Charge balance and voltage droop under bipolar bias in an afterglow

An insulating film stores the charge that ions leave on it, and the stored charge shifts the potential of its surface. When a bipolar bias draws Cl₂⁺ and Cl⁻ ions alternately onto an oxide-covered wafer, this has two consequences. In a repeating cycle the two ion species must deliver equal and opposite charges, which fixes the ratio of their collection times. Within each pulse the accumulating charge lowers the accelerating voltage, and a limit on this droop sets a lowest bias frequency.

Both results follow from a model with one capacitor, one variable and two source levels. We solve it in closed form for any duty cycle, put in numbers, and then compare it with the statement for an arbitrary current waveform.

1. The model

Charges, currents and capacitances are taken per unit wafer area, and e is the elementary charge. The premises are the following.

(a) The plasma is an electron-free afterglow of Cl₂⁺ and Cl⁻. Its density, temperature and potential stay constant during the bias. The plasma potential is the zero of voltage.

(b) The bias electrode, at potential u(t), is separated from the exposed surface by a chuck dielectric, a conducting substrate with no net charge, and the oxide. The stack is uniform across the wafer and does not leak. With thicknesses d_c and d_ox and relative permittivities ε_c and ε_ox, its series capacitance C is given by

1/C = d_c/(ε_c ε₀) + d_ox/(ε_ox ε₀).   (1)

(c) The sheath has no capacitance of its own. The charge σ on the oxide surface is then mirrored entirely on the electrode, and the surface potential is

V = u + w,   w = σ/C.   (2)

The stored voltage w is the single variable of the model. It is continuous in time, so a step in u appears in full as a step in V.

(d) A negative surface collects Cl₂⁺ at a constant current density J₊, and a positive surface collects Cl⁻ at a constant current density J₋. Both symbols denote positive magnitudes. Each ion leaves its charge on the surface and releases no other charge. Hence

dσ/dt = +J₊ for V < 0,
dσ/dt = −J₋ for V > 0,
dσ/dt = 0 for V = 0.   (3)

Each of the first two branches drives V toward zero. A surface that reaches the plasma potential stays there until the source switches, and we call it clamped.

(e) Ions cross the sheath instantly and without collisions, and their initial thermal energy is left out of the impact energy. An ion therefore strikes with energy E = e|V|.

(f) The source is a square wave of period T = 1/f. It holds u = −U for a time τ₊, the positive-ion phase, and then u = +U for a time τ₋ = T − τ₊, the negative-ion phase. The duty cycle is D = τ₊/T. The subscripts refer to the charge of the ion, which is opposite in sign to the source voltage.

The phase lengths τ₊ and τ₋ are set at the generator. The collection times t₊ and t₋ are the times per cycle during which V < 0 and V > 0. A collection time is shorter than its phase if the surface clamps before the phase ends.

2. One cycle in closed form

Define the voltage changes that the two currents would produce if each flowed through its whole phase:

a = J₊τ₊/C,   b = J₋τ₋/C.   (4)

We take the smaller of a and b to be less than 2U, and we start from a stored voltage between −U and +U. Let wₙ be the stored voltage at the start of cycle n, counted from n = 0, and yₙ its value at the end of the positive-ion phase of that cycle.

In the positive-ion phase V = w − U, which is negative or zero. By (3), w rises at the rate J₊/C until the phase ends or until w reaches U, where the surface clamps. In the negative-ion phase V = w + U, which is positive or zero. Now w falls at the rate J₋/C until the phase ends or until w reaches −U. One cycle is therefore described by

yₙ = min(wₙ + a, U),
wₙ₊₁ = max(yₙ − b, −U).   (5)

These steps keep w between −U and +U, so they apply again in the next cycle. Between the switching and clamping instants w is linear in time, and (5) determines the whole waveform.

As long as neither clamp is reached, each cycle changes the stored voltage by

wₙ₊₁ − wₙ = a − b = (J₊ + J₋)(D − D_b)T/C,   (6)

where the balanced duty cycle is

D_b = J₋/(J₊ + J₋).   (7)

3. The periodic states

A periodic state has wₙ₊₁ = wₙ. There are three cases.

Balanced duty, D = D_b. Here a = b. Any starting value from −U to U − a is reproduced after one cycle. A starting value above U − a reaches the upper clamp once and is U − a from then on. In the periodic state both currents flow through their whole phases, so t₊ = τ₊ and t₋ = τ₋. The equality a = b then reads J₊t₊ = J₋t₋.

Short positive-ion phase, D < D_b. Here b > a. By (5), each cycle lowers w by at least b − a or brings it to −U, so w reaches −U after a finite number of cycles. From then on it rises from −U to −U + a during the positive-ion phase. The negative-ion current removes this charge in the time Ca/J₋, which is less than τ₋, and the surface is clamped for the rest of the period. Thus t₊ = τ₊ and t₋ = J₊τ₊/J₋.

Long positive-ion phase, D > D_b. Here a > b, and the same argument applied to yₙ shows that it climbs to U in a finite number of cycles. The stored voltage then falls from U to U − b during the negative-ion phase, and the positive-ion current restores it in the time Cb/J₊, which is less than τ₊. Thus t₋ = τ₋ and t₊ = J₋τ₋/J₊.

In all three cases the same charge Q arrives and is removed in each cycle:

Q = J₊t₊ = J₋t₋,   so   t₊/t₋ = J₋/J₊.   (8)

The species with the smaller current density is collected for the longer time. The collection times obey (8) whatever the generator setting. At the balanced duty the phase lengths obey it too. At any other duty the wafer charges up until clamping cuts the excess collection time away.

4. Droop and minimum frequency

While positive ions are collected, V rises toward zero at the rate J₊/C. While negative ions are collected, V falls toward zero at the rate J₋/C. The droop ΔV is the loss of accelerating voltage |V| during one collection interval. By (8) it is the same for both species in a periodic state:

ΔV = Q/C = J₊t₊/C = J₋t₋/C.   (9)

The three cases of Section 3 combine into

ΔV = min(a, b) = min[J₊D, J₋(1 − D)]/(fC).   (10)

The first entry in the bracket grows with D and the second falls. Their minimum is largest where they are equal, which is at D = D_b. There the droop is

ΔV_b = J_s/(fC),   J_s = J₊J₋/(J₊ + J₋).   (11)

To keep the droop at or below a chosen value ΔV_max, itself less than 2U, a balanced bias needs

f ≥ f_min = J₊J₋/[(J₊ + J₋) C ΔV_max].   (12)

Since the balanced duty gives the largest droop, a frequency that satisfies (12) meets the limit in the periodic state at any duty.

The smaller droop of an unbalanced setting comes with a smaller ion flux. Each cycle delivers Q/e accelerated ions of each species per unit area, so the time-averaged flux of each is

Γ = fQ/e = fCΔV/e.   (13)

At fixed f and C, flux and droop are proportional. The flux is largest at the balanced duty, where it equals J_s/e and is independent of frequency. Raising f at that duty therefore reduces the droop with no loss of flux.

5. Ion energies

Let w_p be the stored voltage at the start of a cycle in the periodic state. During positive-ion collection |V| falls from U − w_p to U − w_p − ΔV. During negative-ion collection it falls from U + w_p + ΔV to U + w_p. Ions arrive at a constant rate while |V| changes linearly, so each species has a flat energy distribution of full width eΔV. The mean energies are

⟨E₊⟩ = e(U − w_p − ΔV/2),
⟨E₋⟩ = e(U + w_p + ΔV/2).   (14)

Their sum does not depend on the stored voltage:

⟨E₊⟩ + ⟨E₋⟩ = 2eU.   (15)

The source amplitude fixes this sum, and the stored charge decides how it is shared.

For D < D_b we have w_p = −U. The Cl₂⁺ energies then lie between e(2U − ΔV) and 2eU, and the Cl⁻ energies between 0 and eΔV. For D > D_b we have w_p = U − ΔV, and the two ranges are exchanged. In either case the species that is offered too much time ends up in the range that reaches down to zero energy.

At D = D_b the sharing depends on the starting charge. An initially uncharged wafer with ΔV < U has w_p = 0, and the mean Cl⁻ energy exceeds the mean Cl₂⁺ energy by eΔV. The two distributions coincide for w_p = −ΔV/2. An uncharged wafer reaches this state if the very first positive-ion phase is given half its normal length: w rises to ΔV/2, falls to −ΔV/2, and then repeats that swing.

6. Numbers

The plasma and the stack form a model system with assumed parameters, and the results below belong to that model. Assume a density n_i = 10¹¹ cm⁻³ and a temperature T_i = 600 K for each ion species. Assume also that each current density is the one-way flux of a Maxwellian gas times the charge,

J± = (e n_i/4) √(8k_B T_i/(π m±)),   (16)

where k_B is the Boltzmann constant. The masses are taken as m₊ = 70 amu for Cl₂⁺ and m₋ = 35 amu for Cl⁻. Then

J₊ = 0.171 mA/cm²,   J₋ = 0.241 mA/cm²,   J_s = 0.100 mA/cm².

Density and temperature cancel in the ratio of the currents, leaving

t₊/t₋ = √(m₊/m₋) = √2,   D_b = 2 − √2 = 0.586.

For the stack, assume an oxide with d_ox = 1 µm and ε_ox = 4, and a chuck dielectric with d_c = 100 µm and ε_c = 10. Equation (1) gives C = 86.4 pF/cm². The accelerating voltage droops at 1.98 V/µs under Cl₂⁺ and at 2.79 V/µs under Cl⁻.

For a chosen limit ΔV_max = 10 V, equation (12) gives

f_min = 116 kHz.

The chuck dielectric supplies most of 1/C in this stack. The oxide alone has a capacitance C_ox = 3.54 nF/cm², and with the electrode connected directly to the substrate the minimum frequency would be 2.82 kHz, lower by a factor of 41. The capacitance to use in (12) is that of the whole series path from source to surface.

Now run the bias at f = 125 kHz, above f_min, with U = 50 V. The period is 8 µs. The table gives the periodic states reached from an uncharged wafer at three duty cycles, with no shortened first pulse.

Quantity | D = 1/2 | D = D_b | D = 2/3
τ₊ (µs) | 4 | 4.69 | 5.33
τ₋ (µs) | 4 | 3.31 | 2.67
a (V) | 7.90 | 9.26 | 10.5
b (V) | 11.2 | 9.26 | 7.45
Droop ΔV (V) | 7.90 | 9.26 | 7.45
t₊ (µs) | 4 | 4.69 | 3.77
t₋ (µs) | 2.83 | 3.31 | 2.67
t₊/t₋ | 1.41 | 1.41 | 1.41
Mean Cl₂⁺ energy (eV) | 96.0 | 45.4 | 3.72
Mean Cl⁻ energy (eV) | 3.95 | 54.6 | 96.3
Flux Γ (cm⁻² s⁻¹) | 5.33 × 10¹⁴ | 6.24 × 10¹⁴ | 5.02 × 10¹⁴

The ratio of collection times is the same in all three columns, and all three droops are below the limit. The energies differ widely. The symmetric square wave, D = 1/2, gives Cl₂⁺ more than ten times the mean energy of Cl⁻, because the lighter negative ion carries the larger current and charges the surface negatively.

The droop peaks at the balanced duty D_b = 0.586 whatever the frequency, and at f_min = 116 kHz the peak just touches the limit of 10 V. The curves show (10) against D at f_min, 125 kHz and 250 kHz, with the current densities above and C = 86.4 pF/cm². To the left of the peak the surface clamps in the negative-ion phase and ΔV = a; to the right it clamps in the positive-ion phase and ΔV = b.

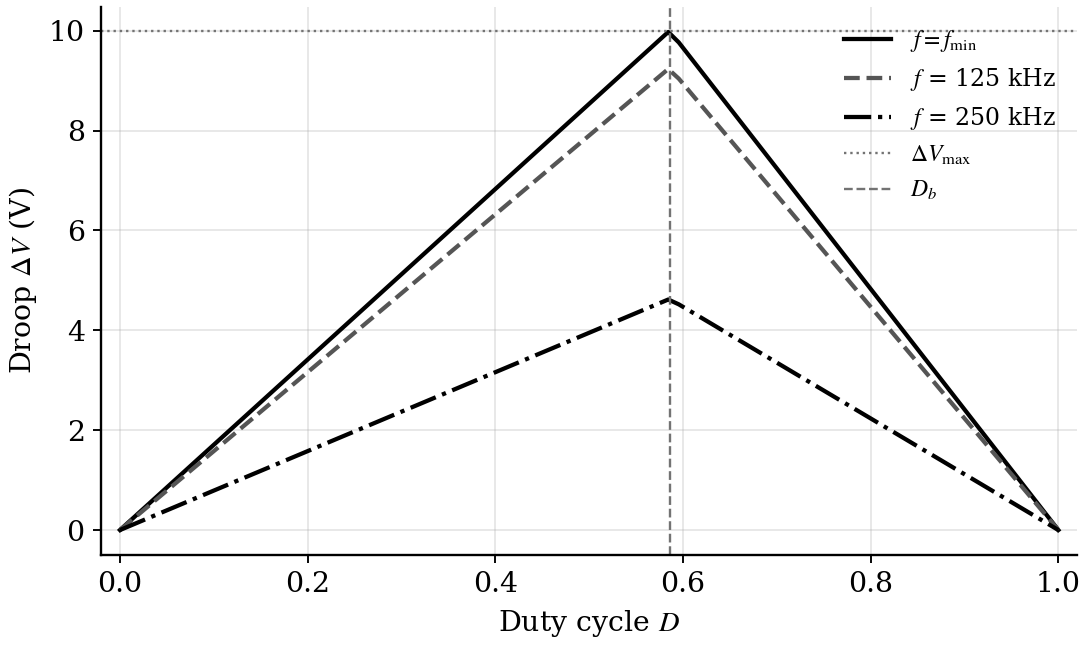

This unbalanced state takes time to form. At D = 1/2 we have a < U, so a wafer that starts uncharged does not reach the upper clamp, and (5) gives

wₙ = max[−n(b − a), −U].   (17)

The stored voltage falls by 3.27 V per cycle. It reaches −U after 16 cycles, or 128 µs.

A bias burst that ends before any clamping is governed by (6). Over a burst of duration t_B, made up of whole cycles, the stored voltage drifts by (J₊ + J₋)(D − D_b)t_B/C. Keeping the size of this drift at or below a chosen value δ requires

|D − D_b| ≤ Cδ/[(J₊ + J₋)t_B].   (18)

For t_B = 80 µs and δ = 10 V, the duty must lie within 0.026 of D_b. The frequency does not appear in (18). Raising it reduces the droop within a pulse, while the drift over a burst of given length is controlled through the duty cycle.

7. Comparison with the general statement

Keep the leak-free capacitor and equation (2), but let the net current density J(t) = dσ/dt have any waveform. Suppose that each period contains one interval of length t₊ with J > 0, one interval of length t₋ with J < 0, and a remaining idle time t₀ = T − t₊ − t₋ with J = 0. Write ⟨J₊⟩ and ⟨J₋⟩ for the means of |J| over the first two intervals.

In a periodic state σ returns to its starting value, so the integral of J over a period vanishes. This gives

Q = ⟨J₊⟩t₊ = ⟨J₋⟩t₋,   t₊/t₋ = ⟨J₋⟩/⟨J₊⟩.   (19)

If u is constant during each interval, (2) shows that the surface potential changes there by Q/C in magnitude. Substituting t₊ = Q/⟨J₊⟩ and t₋ = Q/⟨J₋⟩ into t₊ + t₋ = T − t₀ and solving for Q gives

ΔV = (1 − t₀/T) ⟨J₊⟩⟨J₋⟩/[(⟨J₊⟩ + ⟨J₋⟩) fC].   (20)

With constant currents, (19) becomes (8). With no idle time as well, (20) becomes (11). The unbalanced states of the model are cases of (20) in which the idle time is the time spent clamped. At D = 1/2 this time is 1.17 µs and (20) gives 7.90 V. At D = 2/3 it is 1.56 µs and (20) gives 7.45 V. Both values agree with the droops in the table, which came from (10).

The energy sum (15) also carries over. Keep premise (e), and suppose that positive ions carry the whole current of the first interval, at u = −U, and negative ions that of the second, at u = +U. The ion energy delivered per unit area in one cycle is

−∮VJ dt = −∮uJ dt − (1/C)∮σ dσ = 2UQ.   (21)

The integral over σ vanishes because σ is periodic. Dividing by Q/e, the number of ions of each species per unit area, gives ⟨E₊⟩ + ⟨E₋⟩ = 2eU for any shape of the current pulses.

Charge balance, the relation ΔV = Q/C and the energy sum thus hold without constant currents. The general statement leaves the mean currents and the idle time undetermined. The model supplies them through the current law (3), and with them the flat energy distributions and the approach to the periodic state.

The dependence of the balanced state on its starting charge is likewise a consequence of (3). Suppose instead that J is a strictly decreasing function of V, and take two solutions w and w′ under the same source. Their difference changes at the rate [J(V) − J(V′)]/C, which is opposite in sign to w − w′. A nonzero difference therefore shrinks and cannot be periodic, so there is at most one periodic state. In the model J is flat on each side of V = 0, and two unclamped solutions keep their separation.

Premises (c) and (f) can each be changed within the same algebra. If the sheath has a constant capacitance C_s, the surface charge is σ = C(V − u) + C_sV, so that

V = (Cu + σ)/(C + C_s).   (22)

This has the form of (2). The solution of Sections 2 to 5 holds with C replaced by C + C_s and U replaced by UC/(C + C_s).

If the sheath has no capacitance but the source is allowed to ramp, (2) gives dV/dt = du/dt + J/C. A slope of −J₊/C during the positive-ion phase and +J₋/C during the negative-ion phase holds V constant in each phase. The droop then vanishes, while the stored voltage still swings by Q/C and the collection times must still obey (8). The charge balance is thus a condition on any periodic state of the leak-free stack, and the minimum frequency (12) is the condition for a flat-topped, balanced source under premises (a) to (f).